# Lost thermal resistance, drawn to scale

Heat flows from a processor's hot surface, the junction, through die, first thermal interface material (TIM1), copper lid and second interface material (TIM2) to a cold plate. The model is one-dimensional and steady, with perfect contact between layers and no heat released inside them. The two ends are held at 75 °C and 35 °C. A finite-volume calculation with one cell per layer stores a single temperature at each layer's centre, its node. It then needs a resistance between neighbouring nodes, and here two rules for that resistance are compared.

**The inequality.** Let the nodes lie at distances $d_1$ and $d_2$ from their common interface, in materials of conductivity $k_1$ and $k_2$. Resistances in series add, so the true value per unit area is

$$R_{12}=\frac{d_1}{k_1}+\frac{d_2}{k_2}.$$

This is what the weighted harmonic rule uses. The arithmetic rule averages the conductivities by length instead, which gives

$$R'_{12}=\frac{(d_1+d_2)^2}{d_1k_1+d_2k_2}.$$

The Cauchy–Schwarz inequality states that

$$(d_1+d_2)^2\le\left(\frac{d_1}{k_1}+\frac{d_2}{k_2}\right)(d_1k_1+d_2k_2),$$

so the lost resistance $\delta=R_{12}-R'_{12}$ is never negative. It vanishes only if $k_1=k_2$.

**From lost resistance to a step.** Let $J'$ be the heat flux that the arithmetic rule produces. Its node temperatures differ by $J'R'_{12}$. Now rebuild the temperature between the nodes by Fourier's law, with each material's own conductivity. The rebuilt lines fall by $J'R_{12}$, which is too much. An upward step at the interface must make up the difference:

$$h=J'\delta .$$

Plotted against the resistance already passed, every rebuilt piece has slope $-J'$. A step of height $h$ therefore corresponds to a horizontal length $\delta$ on the same graph.

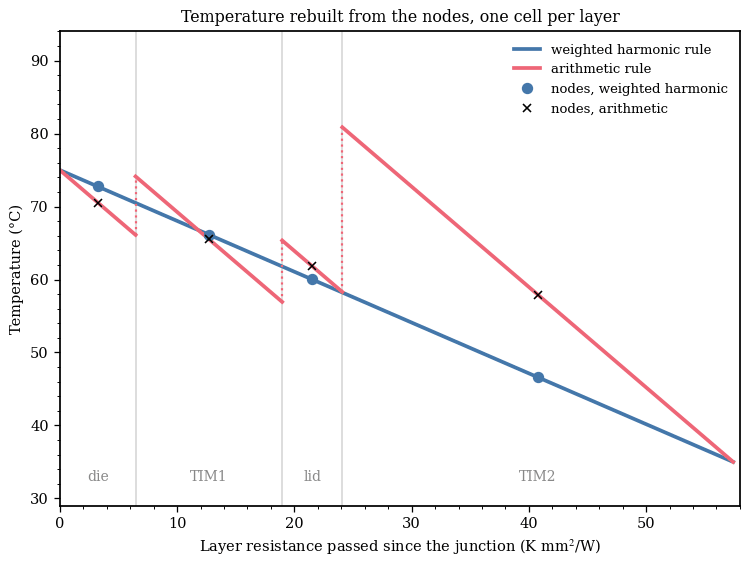

To see one such length, start at the foot of the tallest dotted line and move right, at constant temperature, until you meet the red line again. The distance travelled is the resistance lost between lid and TIM2. You arrive almost at the black cross, the TIM2 node. Nearly all the resistance between that node and the interface has thus disappeared from the calculation: in the length-weighted average, the thick, highly conducting copper swamps the thin TIM.

**The sum rule.** Let $R$ be the resistance of the whole stack, $\Delta T$ the imposed temperature difference and $J=\Delta T/R$ the true flux. From end to end, the red pieces fall by $J'R$ in total and the steps climb back by $\sum h$. What remains must be $\Delta T$:

$$J'R-\sum h=\Delta T .$$

Dividing by $\Delta T=JR$ gives

$$\boxed{\frac{J'}{J}=1+\frac{\sum h}{\Delta T}}$$

The relative error in the flux is the summed height of the steps, measured against the imposed temperature difference.

**The test.** Slopes give the left-hand side. In TIM2 the red line falls by about 46 K over 33.3 K mm²/W, so $J'\approx1.38$ W/mm². The blue line falls by 40 K over 57.4 K mm²/W, so $J\approx0.70$ W/mm². The ratio is about 1.98 (keeping the unrounded slopes), and the rule demands steps totalling

$$\sum h\approx0.98\times40\ \text{K}\approx39\ \text{K}.$$

The two shorter dotted lines are each about 8 K high. That leaves 23 K for the third; its two ends, read against the temperature axis, settle the matter.

The crosses alone would have raised no alarm, since they descend in the proper order from junction to cold plate. The rebuilt line does: at the top of its last step it is hotter than the junction, which is impossible in a stack with no internal heat source.

The steps also contain the remedy. Solving the sum rule for the true flux gives

$$J=J'\,\frac{\Delta T}{\Delta T+\sum h},$$

so for this kind of stack, a finished arithmetic calculation can be corrected from its own discontinuities, without solving for the temperatures again.